Boundary-layer form and radial kink of high partial waves

Part 1. Premises and conventions

Hartree atomic units are used. Two electrons move around a fixed point nucleus of charge Z, with the nonrelativistic Hamiltonian

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.

Let θ be the angle between the two position vectors and μ = cos θ. The state is a bound singlet S state, HΨ = EΨ. Its spatial function Ψ(r₁, r₂, θ) is real, invariant under rotations and symmetric in r₁ and r₂. Thus Ψ(r, r, 0) is its value when both electrons are at the same point, at distance r from the nucleus.

The partial waves ψ_l are the coefficients of the Legendre polynomials, normalised by P_l(1) = 1. With λ = l + ½,

Ψ = Σ_l ψ_l(r₁, r₂) P_l(μ),   ψ_l = λ ∫ Ψ P_l(μ) dμ,   (1)

where μ runs from −1 to 1. The coefficients of r₁₂ in the same expansion are called R_l(r₁, r₂).

Throughout, r₁ > 0 and r₂ > 0. We write s = r₁₂ and use two pairs of radial variables:

g = √(r₁r₂),   t = ln(r₁/r₂),
r = (r₁ + r₂)/2,   q = r₁ − r₂.

They are related by r₁r₂ = r² − q²/4 and q = 2g sinh(t/2). The line q = 0 is called the diagonal. The jump of a quantity is its limit from q > 0 minus its limit from q < 0. The law of cosines reads

s² = 2g²(cosh t − μ) = q² + 2r₁r₂(1 − μ).   (2)

Regularity premise: where s > 0, Ψ is analytic in r₁, r₂ and μ. Near a point with s = 0 and r > 0 it has the form

Ψ = A + sB,   (3)

with A and B analytic in r₁, r₂ and μ and symmetric in r₁ and r₂.

Parts 2 to 4 treat R_l, which does not depend on the state. Parts 5 to 7 treat ψ_l. Part 8 treats truncated expansions, and Part 9 applies the result to the s-limit model of H⁻.

Part 2. The coefficients of r₁₂ in closed form

Let r_< and r_> be the smaller and the larger radius, so that r_< = g exp(−|t|/2) and r_> = g exp(|t|/2). By the generating function of the Legendre polynomials, the coefficient of P_l in 1/s is r_<^l/r_>^(l+1). Hence

1/s = (1/g) Σ_l exp(−λ|t|) P_l(μ).   (4)

For t ≠ 0 this series converges absolutely and uniformly in μ, because |P_l| ≤ 1. Multiply it by s² from (2):

s = 2g (cosh t − μ) Σ_l exp(−λ|t|) P_l(μ).

In the first term, use

2 cosh t exp(−λ|t|) = exp(−(λ−1)|t|) + exp(−(λ+1)|t|).

In the second, use the recurrence (2k+1)μP_k = (k+1)P_(k+1) + kP_(k−1). The polynomial P_l arises from k = l − 1 with weight l/(2l−1), and from k = l + 1 with weight (l+1)/(2l+3). The first weight vanishes for l = 0, so that case needs no separate treatment. Collecting terms,

R_l/g = [1 − 2l/(2l−1)] exp(−(λ−1)|t|) + [1 − (2l+2)/(2l+3)] exp(−(λ+1)|t|).

The brackets equal −1/(2l−1) and 1/(2l+3). Since 2l − 1 = 2(λ−1) and 2l + 3 = 2(λ+1),

R_l = (g/2) [exp(−(λ+1)|t|)/(λ+1) − exp(−(λ−1)|t|)/(λ−1)].   (5)

Both sides are continuous in t, so (5) holds at t = 0 as well. Now take out the factor exp(−λ|t|)/(λ² − 1) and use

(λ−1) exp(−|t|) − (λ+1) exp(|t|) = −2(cosh t + λ sinh|t|).

The result, valid for every l ≥ 0, is

R_l = −g exp(−λ|t|) (cosh t + λ sinh|t|)/(λ² − 1).   (6)

Part 3. The boundary-layer form

The exponential in (6) varies on the scale |t| = 1/λ. Introduce the stretched variable ξ = λ|t| and let λ → ∞ with ξ and g fixed. The Taylor series of the hyperbolic functions and the geometric series give

cosh(ξ/λ) + λ sinh(ξ/λ) = 1 + ξ + (ξ²/2 + ξ³/6)/λ² + O(λ⁻⁴),
1/(λ² − 1) = λ⁻² [1 + λ⁻² + O(λ⁻⁴)].

Their product, inserted in (6), is

R_l = −g λ⁻² exp(−ξ) [1 + ξ + (1 + ξ + ξ²/2 + ξ³/6)/λ² + O(λ⁻⁴)].   (7)

The remainder is uniform on every bounded interval of ξ. The leading term is the boundary-layer form

R_l ≈ −√(r₁r₂) λ⁻² (1 + λ|t|) exp(−λ|t|),   (8)

with a relative error of order λ⁻² at fixed ξ.

All high partial waves of r₁₂ therefore share one profile, f(ξ) = (1 + ξ) exp(−ξ). Its derivative is −ξ exp(−ξ), so it falls monotonically from f(0) = 1 to zero. It passes through ½ at ξ = 1.678. Since |q| = 2g sinh(ξ/2λ), which is gξ/λ to leading order, R_l is a trough along the diagonal with depth g/λ² and half width at half depth 1.678 g/λ in |q|.

The scaled troughs close in on this single shape as l grows. The curves show λ²R_l/g from (6) against λt at fixed g for l = 1, 2 and 4, together with the boundary-layer limit −f(ξ), where ξ = λ|t|. On the diagonal the exact depth exceeds the limiting one by the factor λ²/(λ² − 1), which is 1.80 for l = 1 and only 1.05 for l = 4.

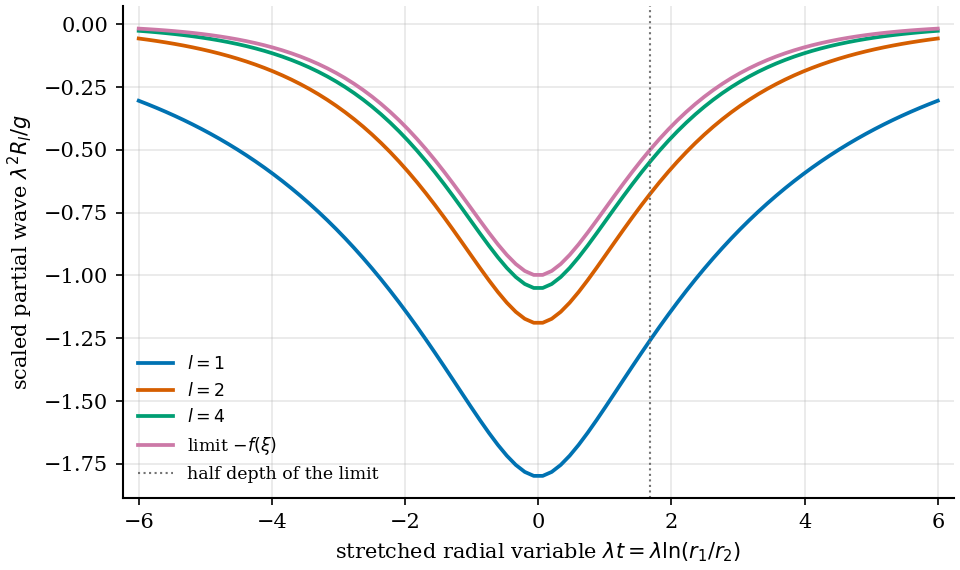

The condition of fixed ξ is part of the result. If instead t ≠ 0 is held fixed, the ratio of (6) to (8) tends to sinh|t|/|t|.

Part 4. The nonanalytic part of R_l

Even powers of |t| are analytic in t, and odd powers are not. To separate them in (5), write exp(−k|t|) = cosh(kt) − sinh(k|t|). The part odd in |t| is

−(g/2) [sinh((λ+1)|t|)/(λ+1) − sinh((λ−1)|t|)/(λ−1)].

Now sinh(k|t|)/k = |t| + k²|t|³/6 + O(|t|⁵). The terms linear in |t| cancel between the two fractions. The cubic terms leave (λ+1)² − (λ−1)² = 4λ, so the odd part is

−gλ|t|³/3 + O(|t|⁵).   (9)

At fixed r we have g = r + O(q²) and t = q/r + O(q³). With 2λ = 2l + 1, the nonanalytic part of R_l is therefore

−(2l+1)|q|³/(6r²) + O(|q|⁵).   (10)

The boundary-layer form contains the same term. The odd part of its profile is

ξ cosh ξ − sinh ξ = ξ³/3 + ξ⁵/30 + …,

and −gλ⁻² times ξ³/3 equals −gλ|t|³/3. Thus (8) reproduces the cubic coefficient in (9) at every l. The next odd term of the profile is ξ²/10 times the cubic one, so the cubic term dominates the odd part in the inner region of the layer, ξ ≪ 1.

Part 5. The cusp condition

To pass from r₁₂ to Ψ we need the value of B at s = 0. For either electron, ∇s is a unit vector and ∇²s = 2/s. Hence

∇²(sB) = 2B/s + 2∇s·∇B + s∇²B.

Away from the nucleus, r₁, r₂ and μ are analytic functions of the Cartesian coordinates. So are A and B, and their derivatives stay bounded as s → 0. The two kinetic operators together contribute −2B/s to HΨ, and the repulsion contributes A/s. Therefore

(H − E)Ψ = (A − 2B)/s + bounded terms.

The left side vanishes, which requires A = 2B at s = 0. By (3), A equals Ψ there. This gives Kato's cusp condition,

B = ½Ψ(r, r, 0) at s = 0.   (11)

Part 6. The nonanalytic term of each partial wave

In (1), change the integration variable from μ to s at fixed radii. By (2),

μ = 1 − (s² − q²)/(2r₁r₂),   dμ = −s ds/(r₁r₂).

The end points μ = 1 and μ = −1 become s = |q| and s = 2r. Thus

ψ_l = (λ/(r₁r₂)) ∫ Ψ P_l(μ) s ds, from s = |q| to s = 2r.   (12)

The variable μ is an analytic function of r, q and s², and is even in q. The same then holds for AP_l and BP_l, so near q = s = 0 they have convergent expansions

AP_l = Σ_n a_n(r, q) s^(2n),   BP_l = Σ_n b_n(r, q) s^(2n),

with n = 0, 1, 2, … and coefficients that are analytic and even in q.

Choose a fixed s₀ > 0 inside the range of convergence, take |q| < s₀, and split the integral at s₀. The part from s₀ to 2r is an integral over μ from −1 to μ(s₀). Its integrand is analytic by the regularity premise, and so is its upper limit. This part is therefore analytic in r and q.

The part from |q| to s₀ can be integrated term by term. The upper limit again gives an analytic function. The lower limit contributes

−Σ_n [a_n |q|^(2n+2)/(2n+2) + b_n |q|^(2n+3)/(2n+3)].

The terms with a_n contain even powers of |q| and are analytic. The terms with b_n contain odd powers, beginning with the third. Consequently

ψ_l = G_l(r, q) + |q|³ K_l(r, q),   (13)

where G_l and K_l are analytic and even in q, and

K_l = −(λ/(r₁r₂)) Σ_n b_n q^(2n)/(2n+3).

At q = 0 and s = 0 we have μ = 1 and P_l = 1, so (11) gives b₀(r, 0) = ½Ψ(r, r, 0). Hence K_l(r, 0) = −λΨ(r, r, 0)/(6r²). For each fixed l, as r₁ − r₂ → 0,

ψ_l = G_l − (2l+1) |r₁ − r₂|³ Ψ(r, r, 0)/(12r²) + O(|r₁ − r₂|⁵).   (14)

The coefficient contains the value of the whole wavefunction at coalescence, the same for every l. The nuclear charge and the energy enter through that value alone.

Comparison with (10) shows that the cubic term in (14) is the cubic term of ½Ψ(r, r, 0)R_l. This function is the l-th partial wave of the cusp term ½Ψ(r, r, 0)r₁₂. By (8), at high l it takes the boundary-layer form

−(g/(2λ²)) Ψ(r, r, 0) (1 + λ|t|) exp(−λ|t|).

Part 7. Which derivatives jump

The function |q|³ has the first derivative 3q|q|, the second derivative 6|q| and the third derivative 6 sgn q. The first two are continuous, and the third jumps by 12. By (13), ψ_l and its first and second derivatives are continuous across the diagonal, while ∂_q³ψ_l jumps by 12K_l(r, 0). This jump is

J_l(r) = −(2l+1) Ψ(r, r, 0)/r².   (15)

The derivative with respect to r₁ at fixed r₂ is ∂₁ = ∂_q + ½∂_r. In the expansion of ∂₁³, every term except ∂_q³ contains at most two derivatives with respect to q and is continuous. So ∂₁³ψ_l has the same jump J_l. Wherever Ψ(r, r, 0) ≠ 0, the third radial derivative is the lowest one that is discontinuous.

Higher derivatives inherit jumps from it. In ∂₁⁴ = ∂_q⁴ + 2∂_q³∂_r + …, the first term acts on an even function of q and has equal limits on the two sides. The second term makes ∂₁⁴ψ_l jump by 2 dJ_l/dr.

Part 8. Truncated expansions and the s-limit model

Let Ψ_N be a sum of partial waves with l ≤ N that solves the Schrödinger equation projected on P₀, …, P_N. It is a polynomial in μ and has no term proportional to s, so Parts 5 and 6 do not apply to it. Its kink follows from the radial equations instead.

Put u_l = r₁r₂ψ_l. The radial kinetic operator acting on u_l is −½(∂₁² + ∂₂²). With ∂₁ = ∂_q + ½∂_r and ∂₂ = −∂_q + ½∂_r it becomes −∂_q² − ¼∂_r². The function P_l(μ) has squared angular momentum l(l+1) for either electron. The projected equations are therefore

∂_q²u_l = (−¼∂_r² + U_l − E) u_l + Σ_k V_lk u_k,   (16)

where k runs from 0 to N and

U_l = ½ l(l+1)(1/r₁² + 1/r₂²) − Z/r₁ − Z/r₂,
V_lk = λ ∫ (P_l P_k/s) dμ.

In place of (3), the premise is now that each u_l is continuously differentiable across the diagonal and smooth on either side up to it.

The function U_l is analytic at the diagonal. For V_lk, the substitution used in (12) gives

V_lk = (λ/(r₁r₂)) ∫ P_l P_k ds, from s = |q| to s = 2r.   (17)

The integrand is a polynomial in s² and equals 1 at q = s = 0. The lower limit thus supplies the nonanalytic part −λ|q|/r² + O(|q|³). Hence V_lk is continuous, and ∂_qV_lk jumps by −(2l+1)/r², whatever the value of k.

By the premise, u_l and ∂_q u_l agree on the two sides for all r, and so do their derivatives with respect to r. The right side of (16) is then continuous, and so is ∂_q²u_l. Differentiate (16) with respect to q on each side and subtract the two limits. Every term cancels except those containing ∂_qV_lk:

jump of ∂_q³u_l = −((2l+1)/r²) Σ_k u_k(r, r).

Divide by r₁r₂, which is smooth and equals r² on the diagonal. Since Σ_k ψ_k(r, r) = Ψ_N(r, r, 0), we recover (15) with Ψ_N in place of Ψ.

Singlet symmetry makes ψ_l even in q. Its continuous first derivative therefore vanishes on the diagonal, and its one-sided third derivatives are +J_l/2 and −J_l/2. Its lowest odd term is J_l|q|³/12, which is the cubic term of (14).

The s-limit, or Temkin-Poet, model is the case N = 0. Equation (17) gives

V₀₀ = (2r − |q|)/(2r₁r₂) = 1/r_>,

and the wavefunction is a single function ψ(r₁, r₂). On the diagonal it obeys

∂_qψ = 0,   J₀ = −ψ(r, r)/r².   (18)

Part 9. Numerical illustration: H⁻ in the s-limit model

We test (18) on a variational ground state whose basis imposes neither of the two conditions.

For Z = 1 the potential −1/r₁ − 1/r₂ + 1/r_> reduces to −1/r_<. By symmetry it suffices to work in the sector r₁ ≥ r₂. There we put x = r₂ and y = r₁ − r₂, both running from 0 to ∞, so that ∂₁ = ∂_y and ∂₂ = ∂_x − ∂_y. With u = r₁r₂ψ, and subscripts x and y for derivatives, the energy functional is

E = ∬ (½u_x² − u_x u_y + u_y² − u²/x) dx dy / ∬ u² dx dy.   (19)

Expand u in orthonormal Laguerre functions:

u = √(αβ/2) Σ c_ij χ_i(αx) φ_j(βy),
χ_i(z) = z L_i⁽²⁾(z) exp(−z/2)/n_i,   n_i = √((i+1)(i+2)),
φ_j(z) = L_j(z) exp(−z/2).

We take i = 0, …, 7 and j = 0, …, 15, with the assumed scale parameters α = 2.5 and β = 0.8. Each χ_i vanishes at x = 0, as u must. The even continuation of u across y = 0 is continuous, so it is an admissible trial function whatever its slope there. The condition Σ c_ij² = 1 normalises u over the whole quadrant of r₁ and r₂.

Four sets of integrals over z from 0 to ∞ are needed. In the first three, let i ≥ k.

(a) The identity L_i⁽²⁾ = Σ_(p≤i) L_p⁽¹⁾ and the orthogonality of the L_p⁽¹⁾, whose squared norms are p + 1, give the symmetric matrix

W_ik = ∫ (χ_i χ_k/z) dz = n_k/(2n_i).

(b) The derivative χ_k′ equals χ_k/z plus a combination of χ₀, …, χ_k. For i > k this gives ∫ χ_i χ_k′ dz = W_ik. Integration by parts shows that this integral is antisymmetric, so for any order of the indexes it equals sgn(i−k) W_ik.

(c) Laguerre's differential equation gives

−χ_k″ = (k+1)χ_k/z − χ_k/4 − Σ_(p<k) (n_p/n_k) χ_p/z.

With (a) and Σ_(p<k) n_p² = k n_k²/3, this yields the symmetric matrix

T_ik = ∫ χ_i′ χ_k′ dz = (2k+3)W_ik/3 − δ_ik/4.

(d) From φ_j′ = −½φ_j − Σ_(p<j) φ_p it follows that

M_jm = ∫ φ_j′ φ_m′ dz = min(j, m) + ½ − δ_jm/4,
∫ (φ_j φ_m′ − φ_m φ_j′) dz = sgn(j−m).

Inserting these in (19) gives the symmetric Hamiltonian matrix

H_(ij,km) = (½α²T_ik − αW_ik) δ_jm + β² δ_ik M_jm + ½αβ sgn(i−k) sgn(j−m) W_ik.   (20)

Its lowest eigenvalue is E = -0.51450 hartree. This lies below −½ hartree, the energy of a hydrogen atom with a distant electron at rest, so by the variational principle the model ion is bound. The corresponding eigenvector supplies the c_ij, with the overall sign chosen to make ψ positive at r₁ = r₂ = 1.

At fixed r the derivative across the diagonal is ∂_q = ∂_y − ½∂_x, to be evaluated at x = r and y = 0. Since ψ = u/(r² − q²/4), the product rule gives ∂_qψ = ∂_q u/r² there. The jump of the third derivative is twice its value on the side q > 0:

J₀ = (2/r²) ∂_q³u + (3/r⁴) ∂_q u.   (21)

The table compares (21), obtained by differentiating the variational function, with the prediction (18). All entries are in atomic units.

r      ψ(r, r)      J₀ from (21)      −ψ(r, r)/r²
0.5      0.3979      −1.592      −1.592
1.0      0.2050      −0.2050      −0.2050
1.5      0.1059      −0.04705      −0.04705
2.0      0.05478      −0.01370      −0.01369

At these four radii the one-sided slope |∂_qψ|/ψ, which (18) predicts to be zero, is at most 2.6 × 10⁻⁶ per bohr. The largest relative difference between the last two columns is 0.0077 percent. At r = 1.0 bohr, the coefficient of |r₁ − r₂|³ in the variational function of the model is J₀/12 = −0.0171, and the predicted coefficient −ψ(r, r)/(12r²) is −0.0171.